\section*{Largest diffusion cluster from a point charge}

\subsection*{Statement}

A charge $Q$, released at a point at depth $d$, diffuses to an absorbing plane tiled with memory cells of area $A$ and critical charge $Q_c$. In the continuum limit the number of upset cells is at most
\begin{equation}
N_{\max}=\frac{Q}{3\sqrt{3}\,Q_c},
\label{eq:max}
\end{equation}
and this number is reached at the depth
\begin{equation}
d_*=3^{-3/4}L,\qquad L=\sqrt{\frac{QA}{2\pi Q_c}} .
\label{eq:depth}
\end{equation}
Both shallower and deeper releases upset fewer cells. The maximum depends on neither the cell area nor the diffusion coefficient.

The result holds under four premises.
\begin{enumerate}
\item The semiconductor fills the half-space $z>0$. The plane $z=0$ absorbs every carrier that reaches it, and each cell collects what arrives on its own tile.
\item The carriers, whose total charge has magnitude $Q$, start from one point at time $t=0$. They diffuse with a constant coefficient $D$, without drift or recombination.
\item A cell is upset when the charge it collects, integrated over all time, is at least $Q_c$.
\item In the continuum limit the charge of a cell is $A$ times the collected charge per unit area at its centre. The number $N$ of upset cells is the area of the region where this product reaches $Q_c$, divided by $A$.
\end{enumerate}

Let $r$ be the distance in the plane from the point directly above the release. The first two premises give the collected charge per unit area
\begin{equation}
\sigma(r,d)=\frac{Q\,d}{2\pi\,(r^2+d^2)^{3/2}},
\label{eq:sigma}
\end{equation}
which is proved below together with Eqs.~\eqref{eq:max} and \eqref{eq:depth}.

The numerical setting is a model low-voltage SRAM with $Q_c=0.3$~fC, struck by an aluminium recoil that is represented as a point release of $Q=200$~fC. The tiles are squares with an assumed side $a=0.2~\mu\mathrm{m}$, so that $A=a^2$ and $L=2.06~\mu\mathrm{m}$. The release may lie at any depth $d\ge d_0$, with an assumed least depth $d_0=0.1~\mu\mathrm{m}$. The quantity sought is the largest cluster of upset cells over these depths. All numbers below belong to this model.

\subsection*{A wrong attempt}

\textbf{The following argument is wrong, and so is its answer.}

\emph{Step 1.} By Eq.~\eqref{eq:sigma} and the definition of $L$, a cell at distance $r$ collects
\begin{equation}
q(r,d)=A\,\sigma(r,d)=Q_c\,\frac{L^2 d}{(r^2+d^2)^{3/2}} .
\label{eq:cell}
\end{equation}

\emph{Step 2.} This charge is greatest at $r=0$, where it equals $Q_cL^2/d^2$. The peak falls steadily as the depth grows.

\emph{Step 3.} A shallower release therefore gives the cells more charge, and the shallowest release upsets the most cells. The worst case is $d=d_0$.

\emph{Step 4.} The rim of the cluster lies at the radius $R_0$ where $q(R_0,d_0)=Q_c$, so that $R_0^2=(L^2d_0)^{2/3}-d_0^2$. The largest cluster is then
\begin{equation}
N_{\mathrm{wrong}}=\frac{\pi}{A}\left[(L^2d_0)^{2/3}-d_0^2\right]
\qquad\text{(wrong as a maximum).}
\label{eq:wrong}
\end{equation}
In the setting this gives $R_0=0.745~\mu\mathrm{m}$ and the false conclusion that no release of this charge upsets more than $43.6$ cells in the continuum count.

\subsection*{The symptom}

A maximum over a set of depths cannot increase when some of the depths are removed from the set. Equation~\eqref{eq:wrong} breaks this rule. Forbid all releases between $d_0$ and $2d_0$, and repeat the attempt with $2d_0$ as the least depth. The supposed maximum rises from $43.6$ to $67.3$ cells. The release at $2d_0$ was allowed in the original problem, so it is a direct counterexample to the claimed bound.

The opposite limit shows the same defect without any numbers. As $d_0\to0$, every depth becomes allowed, including all those just considered. Yet both terms of Eq.~\eqref{eq:wrong} vanish:
\begin{equation}
\lim_{d_0\to0}N_{\mathrm{wrong}}=0 .
\label{eq:limit}
\end{equation}
The attempt thus assigns a vanishing worst case to the widest choice of releases.

\subsection*{The faulty line}

Steps 1 and 2 are correct, and Step 4 correctly counts the cells upset by a release at $d_0$. The fault is in Step 3, which carries a statement about the peak over to all cells. The logarithmic derivative of Eq.~\eqref{eq:cell} with respect to depth is
\begin{equation}
\frac{\partial\ln q}{\partial d}
=\frac{1}{d}-\frac{3d}{r^2+d^2}
=\frac{r^2-2d^2}{d\,(r^2+d^2)} .
\label{eq:slope}
\end{equation}
A small increase of depth takes charge from the cells with $r<\sqrt2\,d$ and adds charge to those with $r>\sqrt2\,d$. Step 2 examined $r=0$, which lies in the first group.

The count is set by the position of the rim, because a cell counts once however far its charge exceeds $Q_c$. Let $R$ be the rim radius, defined by $q(R,d)=Q_c$. Since $\partial\ln q/\partial r=-3r/(r^2+d^2)$, holding $q$ fixed while the depth changes gives $R'(d)=(R^2-2d^2)/(3dR)$. With $N=\pi R^2/A$ it follows that
\begin{equation}
N'(d)=\frac{2\pi}{3Ad}\left(R^2-2d^2\right).
\label{eq:growth}
\end{equation}
The cluster grows with depth as long as its rim lies outside the circle $r=\sqrt2\,d$. In the setting $R_0/d_0=7.45$, which exceeds $\sqrt2$. The count is therefore rising at $d_0$, and the attempt has selected a local minimum at the end of the allowed range.

\subsection*{The mended derivation}

\paragraph{Collected charge.}
The carrier charge per unit volume, $n$, obeys $\partial n/\partial t=D\nabla^2n$ with $n=0$ at $z=0$. A source at $z=d$ and an image of opposite sign at $z=-d$ give
\begin{equation}
n=\frac{Q\,e^{-r^2/4Dt}}{(4\pi Dt)^{3/2}}
\left[e^{-(z-d)^2/4Dt}-e^{-(z+d)^2/4Dt}\right].
\label{eq:image}
\end{equation}
Each term solves the diffusion equation, and the two cancel on the plane. As $t\to0$ the first term contracts to the point charge $Q$, while the second contracts to a point outside the semiconductor. The current density into the plane, counted positive towards the cells, is
\begin{equation}
j(r,t)=D\left.\frac{\partial n}{\partial z}\right|_{z=0}
=\frac{Q\,d}{t\,(4\pi Dt)^{3/2}}\,e^{-s^2/4Dt},
\qquad s^2=r^2+d^2 .
\label{eq:flux}
\end{equation}
The substitution $u=s^2/4Dt$ turns its time integral into
\begin{equation}
\sigma=\int_0^\infty j\,\mathrm{d}t
=\frac{Q\,d}{\pi^{3/2}s^3}\int_0^\infty u^{1/2}e^{-u}\,\mathrm{d}u
=\frac{Q\,d}{2\pi s^3},
\end{equation}
since the last integral equals $\sqrt{\pi}/2$. This proves Eq.~\eqref{eq:sigma} and shows that $D$ drops out. The charge collected within a radius $r$ is
\begin{equation}
\int_0^r 2\pi r'\,\sigma(r',d)\,\mathrm{d}r'
=Q\left(1-\frac{d}{\sqrt{r^2+d^2}}\right).
\label{eq:inside}
\end{equation}
It tends to $Q$ as $r\to\infty$ for every depth. A change of depth therefore redistributes a fixed total among the cells, and cannot give all of them more charge as Step 3 supposed.

\paragraph{Count at any depth.}
The charge $q$ decreases with $r$. For $d>L$ its peak is below $Q_c$, and no cell is upset. For $d<L$ the upset region is a disc, whose radius follows from $(R^2+d^2)^{3/2}=L^2d$:
\begin{equation}
R^2=(L^2d)^{2/3}-d^2 .
\label{eq:rim}
\end{equation}
Let $\theta$ be the half-angle of the cone that joins the release point to the rim, and define
\begin{equation}
w=\cos\theta=\frac{d}{\sqrt{R^2+d^2}}=\left(\frac{d}{L}\right)^{2/3}.
\label{eq:w}
\end{equation}
This variable increases from $0$ to $1$ as the depth goes from $0$ to $L$. In terms of it $R^2=L^2(w-w^3)$. Because $\pi L^2/A=Q/2Q_c$, the count is
\begin{equation}
N=\frac{Q}{2Q_c}\left(w-w^3\right).
\label{eq:count}
\end{equation}

\paragraph{Maximum.}
The cubic satisfies the identity
\begin{equation}
\frac{2}{3\sqrt3}-\left(w-w^3\right)
=\left(w-\frac{1}{\sqrt3}\right)^{2}\left(w+\frac{2}{\sqrt3}\right).
\label{eq:factor}
\end{equation}
For $0\le w\le1$ the right side is zero at $w=1/\sqrt3$ and positive elsewhere. Hence $w-w^3\le2/(3\sqrt3)$, and Eq.~\eqref{eq:count} gives $N\le Q/(3\sqrt3\,Q_c)$. Equality holds at $d=Lw^{3/2}=3^{-3/4}L$. This proves Eqs.~\eqref{eq:max} and \eqref{eq:depth}. At this depth $\tan\theta=\sqrt2$, so the rim radius is $R_*=\sqrt2\,d_*$ and the slope in Eq.~\eqref{eq:growth} vanishes.

The derivative of the cubic, $1-3w^2$, is positive for $d<d_*$ and negative for $d_*<d<L$. The correct form of Step 3 is thus that the worst allowed depth is the larger of $d_0$ and $d_*$. The shallowest release is the worst one when $d_0\ge d_*$, that is, when
\begin{equation}
\frac{Q}{Q_c}\le 6\sqrt3\,\pi\,\frac{d_0^2}{A}.
\label{eq:condition}
\end{equation}

\paragraph{Division of the charge.}
By Eqs.~\eqref{eq:inside} and \eqref{eq:w}, the fraction $w$ of the charge lands outside the cluster. The upset cells need the fraction $NQ_c/Q$. The remainder is a surplus delivered to cells that are upset without it. The three fractions are
\begin{equation}
f_{\mathrm{out}}=w,\qquad
f_{\mathrm{need}}=\frac{w-w^3}{2},\qquad
f_{\mathrm{sur}}=\frac{(1-w)^2(2+w)}{2},
\label{eq:budget}
\end{equation}
and their sum is $1$. As $d\to0$ the surplus takes the whole charge, and as $d\to L$ the cells below threshold take it. At $d_*$ the needed fraction has its greatest value, $1/(3\sqrt3)$.

\subsection*{Size of the error}

In the setting $Q/Q_c=667$, whereas the right side of Eq.~\eqref{eq:condition} is $8.16$. The condition fails, and the worst release lies at $d_*=0.904~\mu\mathrm{m}$, which is $9.04$ times the least depth. It upsets $N_{\max}=128.3$ cells, against the $43.6$ of the wrong attempt. With $w_0=(d_0/L)^{2/3}$, the ratio of the two answers is
\begin{equation}
\frac{N_{\mathrm{wrong}}}{N_{\max}}=\frac{3\sqrt3}{2}\left(w_0-w_0^3\right),
\qquad
w_0=\left(\frac{2\pi Q_c\,d_0^2}{QA}\right)^{1/3}.
\label{eq:ratio}
\end{equation}
Here $w_0=0.133$ and the ratio is $0.340$. The attempt underestimates the largest cluster by a factor of $2.94$ and misses $66$\% of its count. It gives a cluster diameter of $7.45$ cell sides in place of $12.8$. At fixed geometry, raising $Q$ or lowering $Q_c$ reduces $w_0$. For $w_0<1/\sqrt3$ this reduces the ratio as well, so the underestimate grows.

The depths that break the false bound follow from $w-w^3=w_0-w_0^3$. Dividing out the root $w=w_0$ leaves $w^2+w_0w+w_0^2=1$, whose positive solution $w_1$ and corresponding depth $d_1$ are
\begin{equation}
w_1=\frac{\sqrt{4-3w_0^2}-w_0}{2},\qquad d_1=Lw_1^{3/2}.
\label{eq:second}
\end{equation}
Every release between $d_0$ and $d_1=1.84~\mu\mathrm{m}$ upsets more cells than the claimed maximum. The table compares four depths, using Eqs.~\eqref{eq:rim}, \eqref{eq:count} and \eqref{eq:budget}.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Release & $d$ ($\mu$m) & $R$ ($\mu$m) & $N$ & $f_{\mathrm{out}}$ (\%) & $f_{\mathrm{need}}$ (\%) & $f_{\mathrm{sur}}$ (\%)\\
\hline
$d_0$ & 0.10 & 0.74 & 43.6 & 13.3 & 6.5 & 80.2\\
$2d_0$ & 0.20 & 0.93 & 67.3 & 21.1 & 10.1 & 68.8\\
$d_*$ & 0.90 & 1.28 & 128.3 & 57.7 & 19.2 & 23.0\\
$d_1$ & 1.84 & 0.74 & 43.6 & 92.7 & 6.5 & 0.8\\
\hline
\end{tabular}
\end{center}

The releases at $d_0$ and $d_1$ give equal counts for opposite reasons. The first spends most of its charge as surplus, and the second spreads most of it over cells that stay below threshold.

Compared with the claimed maximum $N_{\mathrm{wrong}}=43.6$, drawn as a horizontal line, the continuum count $N(d)$ of Eq.~\eqref{eq:count} is larger at every depth between $d_0$ and $d_1$. The plot holds $Q=200$~fC, $Q_c=0.3$~fC and $a=0.2~\mu\mathrm{m}$ fixed, and the points mark the four releases of the table. The curve crosses the line on its steep rise at $d_0$, peaks at $N_{\max}=128.3$ cells at $d_*$, and falls back through the line at $d_1$ to vanish at $d=L$.

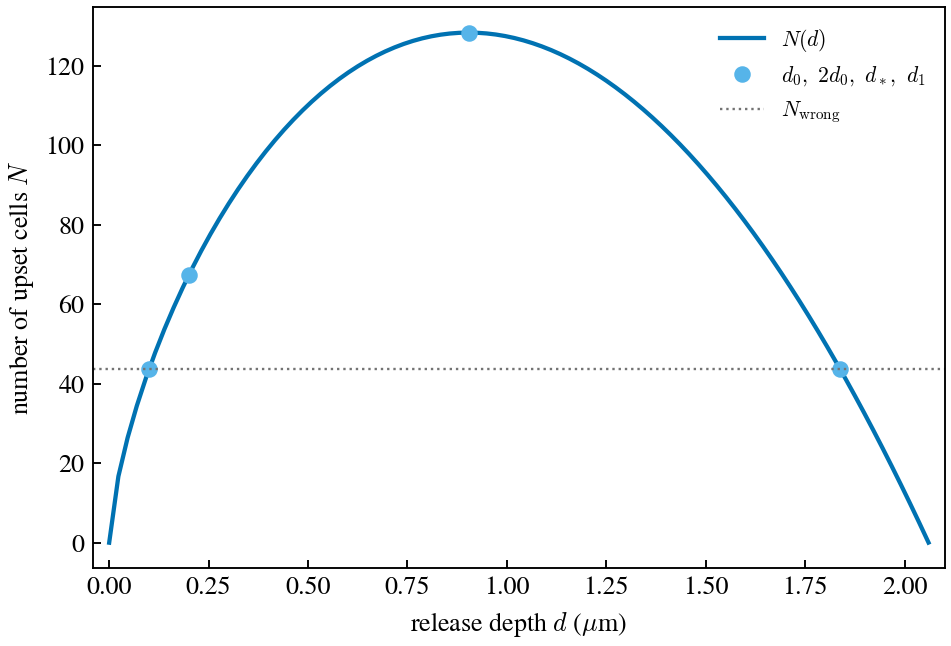

\paragraph{Count on finite tiles.}
The error persists when the fourth premise is dropped and whole cells are counted. With Cartesian coordinates $x,y$ in the plane, measured from the point above the release, define
\begin{equation}
G(x,y)=\arctan\frac{xy}{d\sqrt{x^2+y^2+d^2}},\qquad
\frac{\partial^2G}{\partial x\,\partial y}=\frac{d}{(x^2+y^2+d^2)^{3/2}} .
\end{equation}
Integrating Eq.~\eqref{eq:sigma} over a tile $x_1<x<x_2$, $y_1<y<y_2$ then gives its charge as
\begin{equation}
q_{\mathrm{tile}}=\frac{Q}{2\pi}\left[G(x_2,y_2)-G(x_1,y_2)-G(x_2,y_1)+G(x_1,y_1)\right].
\label{eq:tile}
\end{equation}
Place the release beneath the centre of a cell. A tile lying wholly outside the radius $R$ collects less than $Q_c$, so a finite set of tiles has to be examined. Counting those with $q_{\mathrm{tile}}\ge Q_c$ gives $45$ cells at $d_0$ and $129$ cells at $d_*$. The second count exceeds $N_{\max}$ by $0.55$\%, so the continuum premise is needed for Eq.~\eqref{eq:max} to be a strict bound. On the finite tiles the release at $d_*$ upsets $2.87$ times as many cells as the shallowest one, compared with $2.94$ times in the continuum limit.